\section*{Indentation cracks and indentation strength}

\subsection*{Premises and conventions}

Tension is positive. $K$ is the mode-I stress intensity factor. $P$ is the peak load on the tip, $A$ the projected contact area at peak load, and the hardness is defined by $H=P/A$. $E$ and $\nu$ are Young's modulus and Poisson's ratio.

\begin{enumerate}
\item The body is a homogeneous, isotropic, linear elastic half-space outside a plastic zone. It is much larger than the crack.
\item The tip is a sharp pyramid of depth $h$ below the surface, with $A=gh^2$ and $g$ fixed by the tip shape.
\item The plastic zone is a hemisphere of radius
\begin{equation}
b=\beta\sqrt{A}\left(\frac{E}{H}\right)^{1/2},
\label{eq:zone}
\end{equation}
with $\beta$ a number fixed by the tip shape. This scaling law is a constitutive premise.
\item The whole impression volume $\Delta V$ is taken up by the zone as a uniformly spread misfit. Elastic recovery of the impression and pile-up are left out. The zone responds to the misfit with the same $E$ and $\nu$ as its surroundings.
\item One crack is considered: a half-penny of radius $c\gg b$, centred on the impression and perpendicular to the surface. It keeps this shape, and one value of $K$ represents its front.
\item The zone pushes each crack face outward with a force $P_r$ that does not depend on $c$ or on later applied stress.
\item The crack advances when $K$ reaches the constant toughness $K_c$. It does not heal, and there is no growth below $K_c$.
\item After removal of the tip the crack is in equilibrium under $P_r$ alone.
\end{enumerate}

\subsection*{Step 1: the residual force}

The cross-section of the pyramid at distance $z$ from its apex is $gz^2$. Hence
\begin{equation}
\Delta V=\int_0^h gz^2\,dz=\frac{gh^3}{3}=\frac{A^{3/2}}{3\sqrt g}.
\label{eq:volume}
\end{equation}

For a cube corner, the three faces are mutually perpendicular. Take them as coordinate planes, with the specimen surface at $x+y+z=s$. The depth is $h=s/\sqrt3$. The section is an equilateral triangle of side $s\sqrt2$, so
\begin{equation}
A=\frac{\sqrt3}{4}\,(s\sqrt2)^2=\frac{3\sqrt3}{2}\,h^2,
\qquad g=\frac{3\sqrt3}{2}.
\label{eq:cube}
\end{equation}

By linear elasticity $P_r$ is proportional to the misfit volume $\Delta V$ at fixed $b$. The remaining quantities are $E$, $b$ and the dimensionless $\nu$, since $c$ has dropped out by premise 6. The combination with the dimension of a force that is linear in $\Delta V$ is
\begin{equation}
P_r=\eta\,\frac{E\,\Delta V}{b},
\label{eq:force}
\end{equation}
where the number $\eta$ depends on $\nu$. Insert \eqref{eq:zone} and \eqref{eq:volume}, then $A=P/H$:
\begin{equation}
P_r=\frac{\eta}{3\beta\sqrt g}\,A\,\sqrt{EH}
=\frac{\eta}{3\beta\sqrt g}\left(\frac{E}{H}\right)^{1/2}P.
\label{eq:pr}
\end{equation}

The residual force is therefore proportional to the peak load. The square root comes from \eqref{eq:zone}: with $b=\beta\sqrt A\,(E/H)^m$ the same steps give $P_r\propto (E/H)^{1-m}P$.

\subsection*{Step 2: stress intensity of the centre force}

Reflect the half-penny in the specimen surface. The result is a full penny crack of radius $c$ in an infinite body, with total opening force $F=2P_r$ on each face. Represent the push by a uniform pressure $p$ on the disc $r<b$, so $F=\pi b^2p$. Sneddon's formula for an axisymmetric pressure $p(r)$ on the faces of a penny crack gives
\begin{align}
K_{\rm penny}
&=\frac{2}{\sqrt{\pi c}}\int_0^c\frac{r\,p(r)}{\sqrt{c^2-r^2}}\,dr
=\frac{2p}{\sqrt{\pi c}}\left(c-\sqrt{c^2-b^2}\right)\notag\\
&=\frac{F}{(\pi c)^{3/2}}\;\frac{2}{1+\sqrt{1-b^2/c^2}} .
\label{eq:disc}
\end{align}
The last form follows from multiplying numerator and denominator by $c+\sqrt{c^2-b^2}$. For $b/c\to0$ the second factor tends to 1, and the load acts as a centre force:
\begin{equation}
K_{\rm penny}\to\frac{F}{(\pi c)^{3/2}}=\frac{2P_r}{(\pi c)^{3/2}}.
\end{equation}

The actual surface is free of traction, while the reflection plane of the full penny need not be. Let $f$ be the resulting correction factor. In the centre-force limit $c$ is the single length of the half-penny problem, so $f$ cannot depend on $c$. With \eqref{eq:pr},
\begin{equation}
K_r=\frac{\chi P}{c^{3/2}},\qquad
\chi=\xi\left(\frac{E}{H}\right)^{1/2},\qquad
\xi=\frac{2f\eta}{3\pi^{3/2}\beta\sqrt g}.
\label{eq:kr}
\end{equation}
At fixed tip shape and fixed $\nu$, $\xi$ is a constant.

\subsection*{Step 3: the crack without applied stress}

Premise 8 sets $K_r(c_0)=K_c$, so
\begin{equation}
c_0=\left(\frac{\chi P}{K_c}\right)^{2/3}.
\label{eq:c0}
\end{equation}
Since $dK_r/dc=-3K_r/(2c)<0$, a small advance lowers $K$ below $K_c$. The crack at $c_0$ is stable.

\subsection*{Step 4: the crack under added tension}

Apply a uniform remote tension $\sigma$ normal to the crack plane. Stress intensities of the same mode add in linear elasticity. The tension contributes $\psi\sigma\sqrt c$: it is linear in $\sigma$, and $c$ is the single length. The number $\psi$ describes the half-penny at a free surface. Thus
\begin{equation}
K(c,\sigma)=\frac{\chi P}{c^{3/2}}+\psi\sigma\sqrt c .
\label{eq:ktot}
\end{equation}
Setting $K=K_c$ gives the stress that holds a crack of radius $c$ in equilibrium:
\begin{equation}
\sigma_{\rm eq}(c)=\frac{K_c}{\psi\sqrt c}
\left(1-\frac{\chi P}{K_c\,c^{3/2}}\right).
\label{eq:seq}
\end{equation}
It vanishes at $c=c_0$, in agreement with \eqref{eq:c0}.

\textbf{Stability.} An equilibrium at fixed $\sigma$ is stable if $\partial K/\partial c<0$. Differentiate \eqref{eq:ktot}, then eliminate $\psi\sigma\sqrt c=K_c-\chi P/c^{3/2}$:
\begin{align}
\left.\frac{\partial K}{\partial c}\right|_{\sigma}
&=\frac1c\left(-\frac32\,\frac{\chi P}{c^{3/2}}
+\frac12\,\psi\sigma\sqrt c\right)\notag\\
&=\frac{1}{2c}\left(K_c-\frac{4\chi P}{c^{3/2}}\right).
\label{eq:stab}
\end{align}
The sign changes once, at
\begin{equation}
c_m=\left(\frac{4\chi P}{K_c}\right)^{2/3}=4^{2/3}c_0
\approx 2.52\,c_0 .
\label{eq:cm}
\end{equation}
Equilibria with $c<c_m$ are stable, those with $c>c_m$ unstable.

\textbf{Path.} The slope of \eqref{eq:seq} is
\begin{equation}
\frac{d\sigma_{\rm eq}}{dc}
=\frac{1}{2\psi c^{3/2}}\left(\frac{4\chi P}{c^{3/2}}-K_c\right),
\label{eq:slope}
\end{equation}
positive below $c_m$ and negative above it. As $\sigma$ rises slowly from zero, the crack therefore grows continuously and stably from $c_0$ to $c_m$. There $\sigma_{\rm eq}$ has its maximum $\sigma_m$.

\textbf{Failure.} Subtracting the equilibrium condition from \eqref{eq:ktot} gives
\begin{equation}
K(c,\sigma)-K_c=\psi\sqrt c\,\bigl[\sigma-\sigma_{\rm eq}(c)\bigr].
\end{equation}
For $\sigma>\sigma_m$ the right-hand side is positive at every $c$. No arrest length exists, and the body fails. Thus $\sigma_m$ is the strength.

\subsection*{Step 5: the indentation strength}

At $c_m$ the ratio $\chi P/(K_cc_m^{3/2})$ equals $1/4$. Equation \eqref{eq:seq} then gives
\begin{equation}
\boxed{\;
\sigma_m=\frac{3K_c}{4\psi\sqrt{c_m}}
=\frac{3\,K_c^{4/3}}{4^{4/3}\,\psi\,(\chi P)^{1/3}}
\;\propto\;P^{-1/3}\;}
\label{eq:sm}
\end{equation}
at fixed material and tip shape. An eightfold load halves the strength. Inserting $\chi$ from \eqref{eq:kr} shows the dependence on the material constants:
\begin{equation}
\sigma_m=\frac{3}{4^{4/3}\psi\,\xi^{1/3}}
\left(\frac HE\right)^{1/6}K_c^{4/3}P^{-1/3}.
\end{equation}

\textbf{Toughness from strength.} Solving \eqref{eq:sm} for $K_c$ gives
\begin{equation}
K_c=4\left(\frac{\psi\sigma_m}{3}\right)^{3/4}(\chi P)^{1/4}.
\label{eq:inverse}
\end{equation}
The toughness follows from the load and the strength without a measured crack length. Since $\chi\propto(E/H)^{1/2}$, the ratio $E/H$ enters with the power $1/8$.

\textbf{Cost of the residual force.} A crack of radius $c_0$ with $P_r=0$ would fail at $\sigma_0=K_c/(\psi\sqrt{c_0})$. With \eqref{eq:cm},
\begin{equation}
\frac{\sigma_m}{\sigma_0}=\frac34\,4^{-1/3}\approx 0.472 .
\end{equation}
Leaving out the residual force would therefore overestimate the strength.

\textbf{Role of the starting length.} Suppose the crack starts at $c_i$ with $c_0<c_i<c_m$, contrary to premise 8. It stays at rest until $\sigma=\sigma_{\rm eq}(c_i)$, then follows the stable branch to $c_m$. The strength is still $\sigma_m$. If $c_i>c_m$, the first equilibrium reached is unstable, and failure occurs at $\sigma_{\rm eq}(c_i)<\sigma_m$.

\textbf{Shape of the maximum.} With $y=c/c_m$, equations \eqref{eq:seq} and \eqref{eq:sm} combine to
\begin{equation}
\frac{\sigma_{\rm eq}}{\sigma_m}=\frac43\,y^{-1/2}-\frac13\,y^{-2}
=1-\frac12(y-1)^2+O\bigl((y-1)^3\bigr).
\label{eq:shape}
\end{equation}
The linear term is absent. A small relative error $\delta$ in the crack length at failure changes the stress computed from \eqref{eq:seq} by a relative amount $-\delta^2/2$ to leading order.

\subsection*{Numerical illustration: germanium under a cube-corner tip}

\textbf{Modulus.} The compiled values of Råsander (2015) for germanium are $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa. The model replaces the cubic crystal by an isotropic solid with bulk modulus $B=(C_{11}+2C_{12})/3$ and the Hill shear modulus $G=(G_V+G_R)/2$, where
\begin{equation}
G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.
\end{equation}
This gives $G=54.8$~GPa and
\begin{equation}
E=\frac{9BG}{3B+G}=132\ \text{GPa}.
\end{equation}

\textbf{Other inputs.} The peak load is $P=0.1$~N. The following are assumed model parameters: $H=10$~GPa, $K_c=0.5$~MPa\,m$^{1/2}$, $\xi=0.04$, $\psi=1.2$ and $\beta=0.3$. The strength below is thus that of the model, not a measured property of germanium. With $g$ from \eqref{eq:cube}, the chosen $\xi$ and $\beta$ imply $f\eta=0.162$ through \eqref{eq:kr}.

\textbf{Crack.} Equations \eqref{eq:kr}, \eqref{eq:c0} and \eqref{eq:cm} give
\begin{align}
\chi&=\xi\sqrt{E/H}=0.145,\\
c_0&=9.46\ \mu\text{m},\\
c_m&=23.8\ \mu\text{m}.
\end{align}

\textbf{Centre-force check.} Equation \eqref{eq:zone} gives $b=3.45$~$\mu$m. By the last factor in \eqref{eq:disc}, the stress intensity of the disc load on the reflected penny exceeds the centre-force value by $3.6$\,\% at $c_0$. The excess falls as $c$ grows, so it is smaller along the whole path to $c_m$.

\textbf{Strength.} Equation \eqref{eq:sm} gives
\begin{equation}
\sigma_m=\frac{3K_c}{4\psi\sqrt{c_m}}=64.0\ \text{MPa}.
\end{equation}
Without the residual force, the crack of radius $c_0$ would fail at $\sigma_0=135$~MPa.

How does the residual force change the stress that holds a crack of given radius in equilibrium? The plot shows $\sigma_{\rm eq}(c)$ from \eqref{eq:seq} and, for $P_r=0$, the stress $K_c/(\psi\sqrt c)$, with $P=0.1$~N, $K_c=0.5$~MPa\,m$^{1/2}$, $\psi=1.2$ and $\chi=0.145$ held fixed. With the residual force the stress first rises along the stable branch to $\sigma_m$ at $c_m$ and then falls, whereas without it the stress falls from the start.

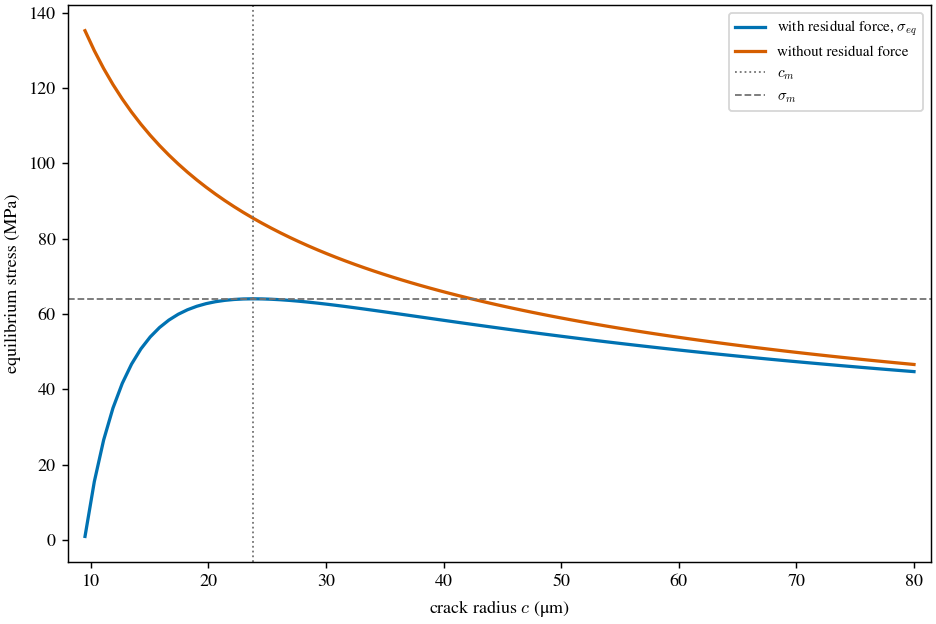

